# Threshold and mobility of a p-channel fin from two derivative extractions

## Problem

A model fin at $T$ = 300 K has gate length $L$ = 1 µm, gated perimeter $W$ = 100 nm and an assumed oxide capacitance $C_{ox}$ = 0.03 F/m². Its conductance $G=I/|V_{ds}|$ for $V_{ds}\to0$ is read at gate voltages $V_j=V_0+jh$. The readings, made for the exercise and rounded, carry independent relative errors $\varepsilon_j$ of standard deviation $\sigma$ = 0.1 %. Other inputs count as error-free.

| $j$ | −2 | −1 | 0 | 1 | 2 |
|---|---|---|---|---|---|
| $V_j$ (mV) | -410 | -370 | -330 | -290 | -250 |
| $G_j$ (nS) | 2016 | 1120 | 476.1 | 144.9 | 34.67 |

Find the threshold $V_t$ and hole mobility $\mu$, with their errors.

## Model

Voltages refer to the source, $I$ is the drain current's magnitude, and $\phi_t=kT/e$. The hole charge per gated area is $Q=2C_{ox}\phi_tq$. At hole quasi-Fermi potential $V$, the thin body is taken to obey

$$v\equiv\frac{V_t+V-V_g}{\phi_t}=2q+\ln q.\tag{1}$$

With constant $\mu$, drift-diffusion gives $I=\mu(W/L)\left|\int_0^{V_{ds}}Q\,dV\right|$. For $V_{ds}\to0$, set $V=0$:

$$G=Kq,\qquad K=2\mu C_{ox}\phi_tW/L.$$

## Equivalence

From (1), $dq/dv=q/(1+2q)$. With $g_m=|dI/dV_g|$,

$$\frac{g_m}{I}=-\frac{d\ln G}{dV_g}=\frac1{\phi_t(1+2q)},$$

$$\frac{d^2G}{dV_g^2}=\frac{K}{\phi_t^2}\frac{q}{(1+2q)^3}=\frac K2\frac{d(g_m/I)}{dV_g}.$$

The $q$-derivative of $q/(1+2q)^3$ is $(1-4q)/(1+2q)^4$. Hence the maximum of $d^2I/dV_g^2$ and the steepest fall of $g_m/I$ towards negative $V_g$ coincide at

$$q=\tfrac14,\qquad v=\tfrac12-\ln4,\qquad V_g=V_t+\phi_t\left(\ln4-\tfrac12\right).\tag{2}$$

For sampled data define $D_j[y]=y_{j+1}-2y_j+y_{j-1}$. By (1), $2G/K+\ln(G/K)$ is linear in $V_g$, so for any step $h$

$$D_j[\ln G]=-\frac2K D_j[G].\tag{3}$$

## Inversion

The readings give $D_0[G]$ = 312.7 nS and $D_0[\ln G]$ = −0.3341. Equation (3) yields $K$ = 1872 nS, and thus $\mu$.

The parabola through $D_{-1},D_0,D_1$ has its vertex at

$$V^*=V_0-\frac{hA}{2B},\qquad A=\sum_ja_jy_j,\quad B=\sum_jb_jy_j,$$

with $a=(-1,2,0,-2,1)$ and $b=(1,-4,6,-4,1)$. This gives -334.09 mV for $y=G$ and -333.39 mV for $y=\ln G$, with mean $\bar V$ = -333.74 mV.

Inserting $\bar V$ in (2) gives the first estimate $V_t\approx$ -356.6 mV. To remove the bias of the finite step, let $P(V_t)$ be the vertex computed from (1) on the same grid. It is independent of $K$ and, by (3), common to both methods. Solving $P(V_t)=\bar V$ numerically moves $V_t$ by 4.6 mV; the slope there is $P'$ = 0.80.

The sampled differences $D_j[G]$ and $-(K/2)D_j[\ln G]$ are compared below with the model's exact $h^2\,d^2G/dV_g^2$, for $h$ = 40 mV, $K$ = 1872 nS and the corrected $V_t$ = -352.0 mV. The two sets of points agree at $j=0$ by the choice of $K$, and nearly agree at $j=\pm1$, as (3) predicts. The exact curve is asymmetric and peaks at $q=1/4$, while the parabola through the points peaks near $\bar V$, which lies 4.6 mV lower in gate voltage: this is the bias of the finite step.

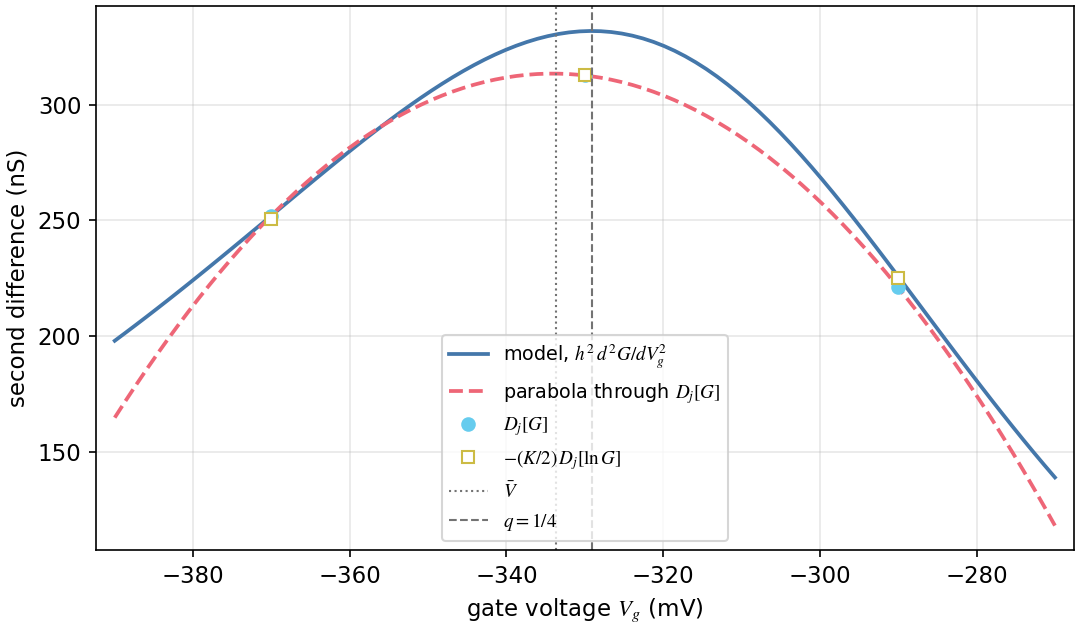

## Errors

To first order, $\delta V^*=\sum_js_j\varepsilon_j$, with

$$s_j=-\frac h{2B}\left(a_j-\frac ABb_j\right)\frac{\partial y_j}{\partial\ln G_j}.$$

The standard error $\sigma(\sum_js_j^2)^{1/2}$ is 0.53 mV for $y=G$ and 0.43 mV for $y=\ln G$.

On the model curve, (3) implies $s_j[G]=-2q_js_j[\ln G]$: each reading's error pushes the two vertices in opposite directions. Subtracting the two sets of $s_j$ gives 0.93 mV as the standard error of the vertices' difference, which covers the 0.70 mV found. Averaging them gives 0.13 mV for $\bar V$, less than for either vertex, and $\delta V_t=\delta\bar V/P'$.

From (3), with $(c_{-1},c_0,c_1)=(1,-2,1)$,

$$\frac{\delta\mu}\mu=\frac{\delta K}K=\sum_{j=-1}^1c_j\left(\frac{G_j}{D_0[G]}-\frac1{D_0[\ln G]}\right)\varepsilon_j,$$

a standard error of 1.2 %.

## Result

For the model fin,

- $V_t$ = -352.03 ± 0.16 mV,
- $\mu$ = 120.7 ± 1.4 cm²/(V s).

The readings were made from the assumed values −352 mV and 120 cm²/(V s); both are recovered within one standard error.